# Minimum vapour pressure of a dissociating monochalcogenide

**Lecturer:** Premises first. A solid MX of fixed composition and unit activity is the sole condensed phase. Its vapour is an ideal mixture of M and X$_2$, and the temperature is fixed. The reaction is

$$\mathrm{MX(s)} = \mathrm{M(g)} + \tfrac12\,\mathrm{X_2(g)},\qquad K = p_M\,p_{X_2}^{1/2}.$$

Each $p$ in a formula is a partial pressure divided by the standard pressure $p^\circ$ = 1 bar, so $K=\exp(-\Delta G^\circ/RT)$ is a pure number. The total pressure is $P=p_M+p_{X_2}$, in the same measure. We want its smallest value along the equilibrium curve.

**Student:** And the setting?

**Lecturer:** A model of ZnSe at 1100 K, with M = Zn and X = Se. I assume $\Delta G^\circ$ = 155 kJ/mol for the reaction as written, which gives $K$ = 4.36 × 10⁻⁸. The pressures we compute are therefore the model's.

## The attempt (wrong)

**Lecturer:** Put your solution on the board, under the heading "wrong". We shall find out where it fails.

**Student:** Under protest. The solid releases one M for each X, so the vapour at the minimum has

$$p_M = p_{X_2} = p \qquad\text{(wrong)}.$$

The equilibrium condition becomes $K=p\cdot p^{1/2}=p^{3/2}$, hence

$$P = 2p,\quad p=K^{2/3}\qquad\text{(wrong)}.$$

For the model that is 2.48 Pa.

## The symptom

**Lecturer:** If this is the minimum, no other point on the equilibrium curve may lie lower. Multiply your $p_{X_2}$ by $9/16$. What must $p_M$ do?

**Student:** The root of $p_{X_2}$ is multiplied by $3/4$, so $p_M$ must be multiplied by $4/3$ to keep $K$ fixed.

**Lecturer:** Add them up.

**Student:** $\left(\tfrac{9}{16}+\tfrac43\right)K^{2/3}=\tfrac{91}{48}K^{2/3}$. That is less than $\tfrac{96}{48}K^{2/3}$, which was my minimum. In the model the pressure drops from 2.48 Pa to 2.35 Pa.

**Lecturer:** So a permitted state lies below your "minimum". That is the symptom, and it needs no knowledge of the right answer.

**Student:** It shows that the result is wrong. It doesn't show which line is wrong. My algebra after the first line is sound.

**Lecturer:** It is. From $p_M=p_{X_2}$ the rest follows, so the fault is in that first line.

## The faulty line

**Student:** But the solid does release one M for each X. You can't dispute that.

**Lecturer:** I don't. I dispute the step from atoms to pressures. At a given temperature and volume, the partial pressure of an ideal gas counts molecules. How many X atoms does a molecule of X$_2$ hold?

**Student:** Two. So equal pressures mean two X atoms in the vapour for each M atom.

**Lecturer:** And the solid supplied them in the ratio one to one. Equal numbers of atoms require

$$p_M = 2\,p_{X_2}.$$

**Student:** Then I'll defend my line another way. For a fixed product, a sum of two positive terms is smallest when the terms are equal. That is a theorem, and it says nothing about atoms.

**Lecturer:** The theorem holds for a fixed product $p_M\,p_{X_2}$. Which product is fixed here?

**Student:** $p_M\,p_{X_2}^{1/2}$. Squared, it is $p_M^2\,p_{X_2}=K^2$.

**Lecturer:** So $p_M$ enters twice and $p_{X_2}$ once. Your theorem has a form for three terms. Split the sum to match the product:

$$P=\frac{p_M}{2}+\frac{p_M}{2}+p_{X_2},\qquad \frac{p_M}{2}\cdot\frac{p_M}{2}\cdot p_{X_2}=\frac{K^2}{4}.$$

The product of these three terms is fixed, so their sum is smallest when all three are equal, that is, when $p_M/2=p_{X_2}$. Used on the right product, your own theorem gives the factor of two.

## The mended derivation

**Student:** Let me redo it from the atom count. With $x=p_{X_2}$ and $p_M=2x$,

$$K=2x\cdot x^{1/2}=2x^{3/2},\qquad x=\left(\frac K2\right)^{2/3},$$

and the total is

$$P_{\min}=2x+x=3\left(\frac K2\right)^{2/3}.$$

But now I object to my own derivation. I used the atom count and never asked for a minimum. Why should the two conditions pick the same point?

**Lecturer:** Use the equilibrium condition to eliminate $p_M$, then differentiate:

$$P(x)=Kx^{-1/2}+x,\qquad \frac{dP}{dx}=1-\frac{K}{2x^{3/2}}=\frac{2x-p_M}{2x}.$$

Read the numerator of the last fraction.

**Student:** $2x$ counts the X atoms in the vapour and $p_M$ counts the M atoms. So the slope has the sign of the excess of X over M, and it vanishes when there is no excess.

**Lecturer:** The agreement is no accident. The exponents in $K$ are the coefficients of the reaction, and those coefficients also fix the atom count.

**Student:** A vanishing slope could still belong to a maximum.

**Lecturer:** The middle expression, $1-K/(2x^{3/2})$, rises with $x$. It is negative below $x=(K/2)^{2/3}$ and positive above it. The pressure therefore falls up to this point and rises after it, so the point is the minimum over the whole curve. An identity says the same without calculus:

$$P^3=\frac{27}{4}K^2+\left(p_{X_2}-\frac{p_M}{2}\right)^2\left(4p_M+p_{X_2}\right).$$

Expand the right-hand side with $K^2=p_M^2\,p_{X_2}$ and you recover $(p_M+p_{X_2})^3$. The second term is never negative, and it vanishes at $p_M=2p_{X_2}$.

**Student:** Then I can price my mistake. With $p_M=p_{X_2}=p=K^{2/3}$ the second term is $\left(\tfrac p2\right)^2(4p+p)=\tfrac{5}{4}K^2$. Together with $\tfrac{27}{4}K^2$ that makes $\tfrac{32}{4}K^2=(2p)^3$, the cube of my total.

## Is the wrong state impossible?

**Student:** My state satisfies the equilibrium condition. Does it exist or not?

**Lecturer:** It exists in a different ampoule. Let $c$ be the amount of X atoms minus the amount of M atoms in the vapour, per volume:

$$c=\frac{(2p_{X_2}-p_M)\,p^\circ}{RT}.$$

The solid has fixed composition, so it takes up none of this excess. An evacuated ampoule charged with MX alone has $c=0$, and its pressure is $P_{\min}$. Your state has $c=K^{2/3}p^\circ/RT$.

**Student:** For the model that is 1.36 × 10⁻⁴ mol/m³ of selenium atoms which I would have to add.

**Lecturer:** Yes. And along the curve $2x-Kx^{-1/2}$ rises steadily from $-\infty$ to $+\infty$, so each value of $c$ belongs to one state. Added metal moves the state to the left of the minimum, added chalcogen moves it to the right, and both raise the total pressure.

The total pressure is lowest where the Zn pressure is twice the Se$_2$ pressure, and your state lies to the right of that point, where the two partial pressures cross. All three pressures are plotted against the Se$_2$ pressure along the model's equilibrium curve, with the temperature held at 1100 K and $\Delta G^\circ$ at the assumed 155 kJ/mol.

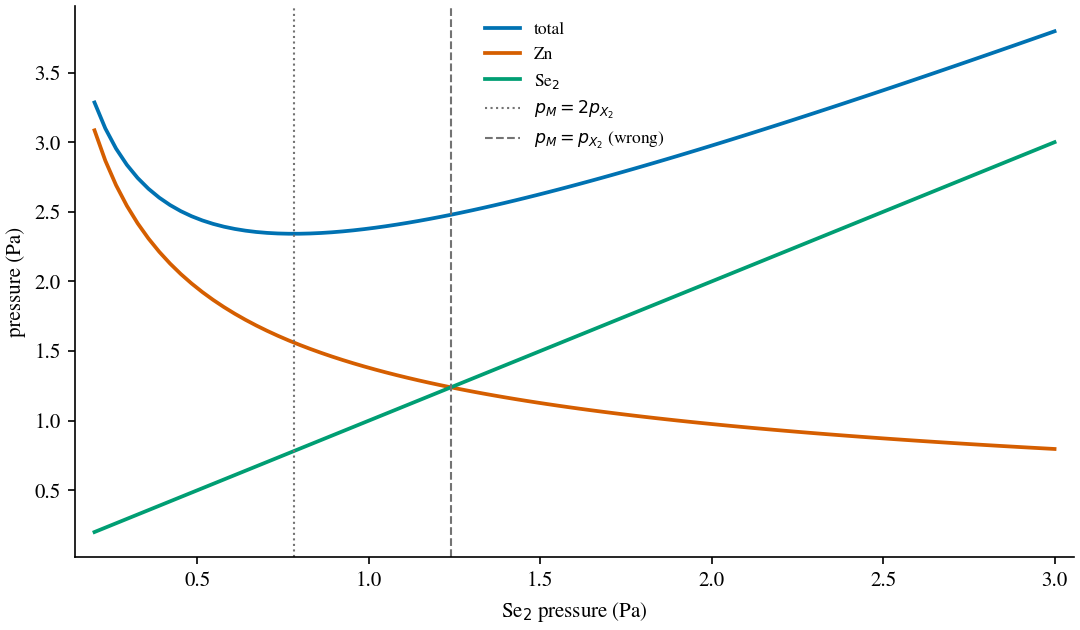

## The size of the error

**Lecturer:** Now compare the two answers for the model at 1100 K.

| Quantity | Wrong (Pa) | Right (Pa) | Wrong/right |
|---|---|---|---|
| Zn pressure | 1.24 | 1.56 | $2^{-1/3}$ = 0.794 |
| Se$_2$ pressure | 1.24 | 0.781 | $2^{2/3}$ = 1.59 |
| Total pressure | 2.48 | 2.34 | $2^{5/3}/3$ = 1.06 |

**Student:** My total is too high by 5.8 %. You made me write "wrong" on the board for that?

**Lecturer:** Look at the rows above it. Your Se$_2$ pressure is too high by 58.7 %, and your Zn pressure is too low by 20.6 %. In the sum, an excess of 0.459 Pa is partly cancelled by a deficit of 0.322 Pa.

**Student:** Is that cancellation luck?

**Lecturer:** It comes from the minimum. Measure the departure from the right composition by $u=\ln\left[p_M/(2p_{X_2})\right]$. The equilibrium condition then gives

$$\frac{P}{P_{\min}}=\frac{2e^{u/3}+e^{-2u/3}}{3}=1+\frac{u^2}{9}+\dots$$

The linear term is absent. Your line has $u=-\ln 2$, and inserting it in the full expression returns $2^{5/3}/3$.

**Student:** Would another $\Delta G^\circ$ make my error smaller?

**Lecturer:** No. Both totals are proportional to $K^{2/3}$, so $K$ cancels in the ratio. The pressures in pascals rest on the assumed $\Delta G^\circ$, but the three ratios do not.

**Student:** One last try. Suppose I run the formula backwards and obtain $K$ from a known minimum pressure. Does the error go away?

**Lecturer:** Work it out.

**Student:** My formula gives $K_{\text{wrong}}=(P_{\min}/2)^{3/2}$. The right one gives $K=2(P_{\min}/3)^{3/2}$. The ratio is

$$\frac{K_{\text{wrong}}}{K}=\frac{3^{3/2}}{2^{5/2}},$$

which is 0.919. My $K$ is too small.

**Lecturer:** And since $\Delta G^\circ=-RT\ln K$, your reaction Gibbs energy is too high by

$$RT\ln\frac{2^{5/2}}{3^{3/2}},$$

or 0.777 kJ/mol at 1100 K, whatever the value of $K$.

**Student:** So the line to keep is $p_M=2p_{X_2}$: count atoms for the balance and molecules for the pressure. Then $P_{\min}=3(K/2)^{2/3}$, which is 2.34 Pa in the model.